# Dynamic noise immunity of a gate input

**Question.** A gate on a 1.0 V supply has its input quietly at 0 V. Its response to noise is modelled by a first-order filter of unit DC gain and time constant $\tau$ = 10 ps, followed by an ideal trip point. The gate fails if the filter output $y$ exceeds the trip displacement $V_t$, measured from the quiet level; $V_t$ = 0.3 V is an assumed model parameter. A rectangular crosstalk pulse of amplitude $V>0$ and width $w$ = 5 ps arrives at $t=0$, when $y=0$. Find the critical amplitude $V_c$ above which the gate fails.

## Attempt (wrong)

1. The filter obeys $\tau\,\dfrac{dy}{dt}=v_{\rm in}-y$.
2. During the pulse $v_{\rm in}=V$.
3. Setting $dy/dt=0$ gives the peak output $y_{\max}=V$.
4. Failure requires $y_{\max}>V_t$, so $V_c=V_t$ = 0.3 V.

**Wrong answer:** $V_c$ = 0.3 V.

## Symptom

The answer does not contain $w$, so it assigns the same critical amplitude to an arbitrarily short pulse. The filter equation forbids this. Since $y\ge 0$, the slope during the pulse is at most $V/\tau$, and therefore

$$y(w)\le \frac{Vw}{\tau}.$$

For $V=V_t$ this bound is 0.150 V, which is below the trip displacement of 0.3 V. A pulse at the claimed boundary cannot bring the gate to its trip point.

## Faulty line

Line 3 is at fault. The condition $dy/dt=0$ describes a settled filter, whereas the pulse ends at the finite time $w$. The line applies the static margin to a transient.

## Mended derivation

With $y(0)=0$, the solution during the pulse is

$$y(t)=V\left(1-e^{-t/\tau}\right),\qquad 0\le t\le w.$$

After the pulse $v_{\rm in}=0$, and continuity at $t=w$ gives

$$y(t)=V\left(1-e^{-w/\tau}\right)e^{-(t-w)/\tau},\qquad t\ge w.$$

The output rises until $t=w$ and then decays, so its peak is $y(w)$. Failure requires $y(w)>V_t$, that is, $V>V_c$ with

$$\boxed{V_c=\frac{V_t}{1-e^{-w/\tau}}}$$

**Limits.** For $w/\tau\to\infty$ the exponential vanishes and $V_c\to V_t$, the static margin. For $w/\tau\to 0$, $1-e^{-w/\tau}\to w/\tau$ to leading order, so

$$V_c\,w\to V_t\,\tau .$$

The short-pulse boundary is thus set by the pulse area.

The critical amplitude falls steadily as the pulse widens, passing from the short-pulse limit $V_t\tau/w$ to the static margin $V_t$ and staying above both. It is plotted against $w$ on logarithmic axes, with $\tau$ = 10 ps and $V_t$ = 0.3 V held fixed. The two limits cross at $w=\tau$, where the full result is 1.58 times $V_t$.

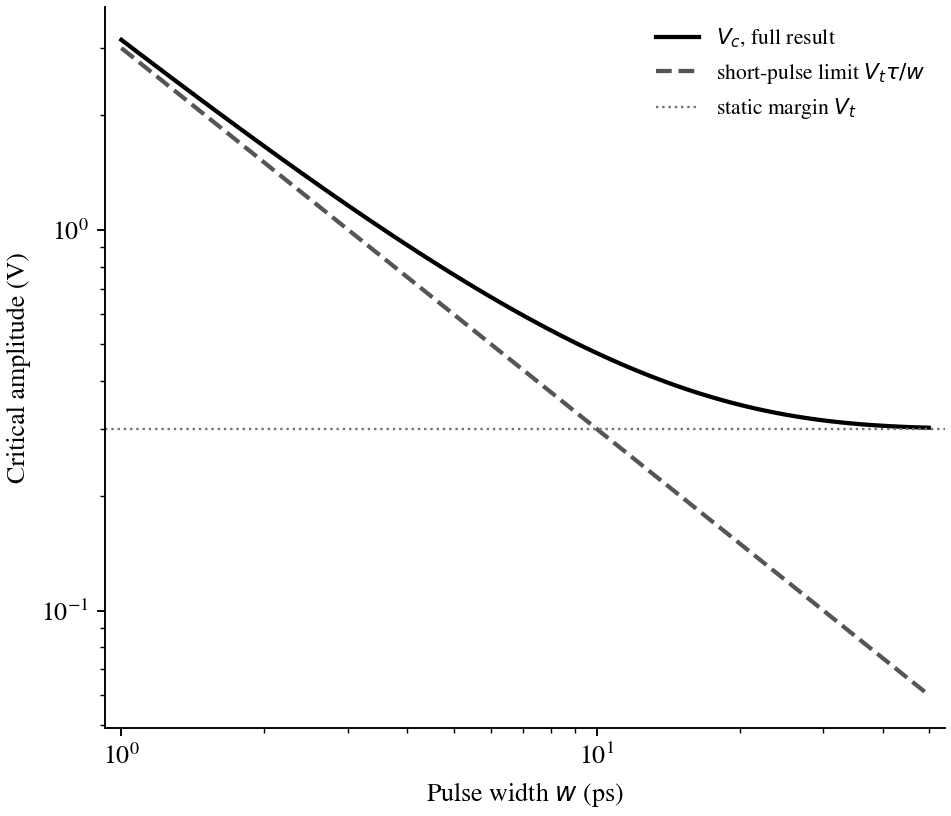

**Correct answer:** for the given pulse, $V_c$ = 0.762 V. This lies below the 1.0 V supply, so a pulse of full supply amplitude makes the model gate fail.

## Size of the error

| Quantity | Value |
|---|---|
| Wrong critical amplitude | 0.3 V |
| Correct critical amplitude | 0.762 V |
| Underestimate, $V_c-V_t$ | 0.462 V |
| Ratio, $V_c/V_t$ | 2.54 |

Relative to the correct value, the error is

$$\frac{V_c-V_t}{V_c}=e^{-w/\tau},$$

which here equals 60.7 %. This fraction depends on $w/\tau$ and not on the assumed $V_t$. Pulses of this width with amplitudes between 0.3 V and 0.762 V are condemned by the wrong answer, although the model gate withstands them.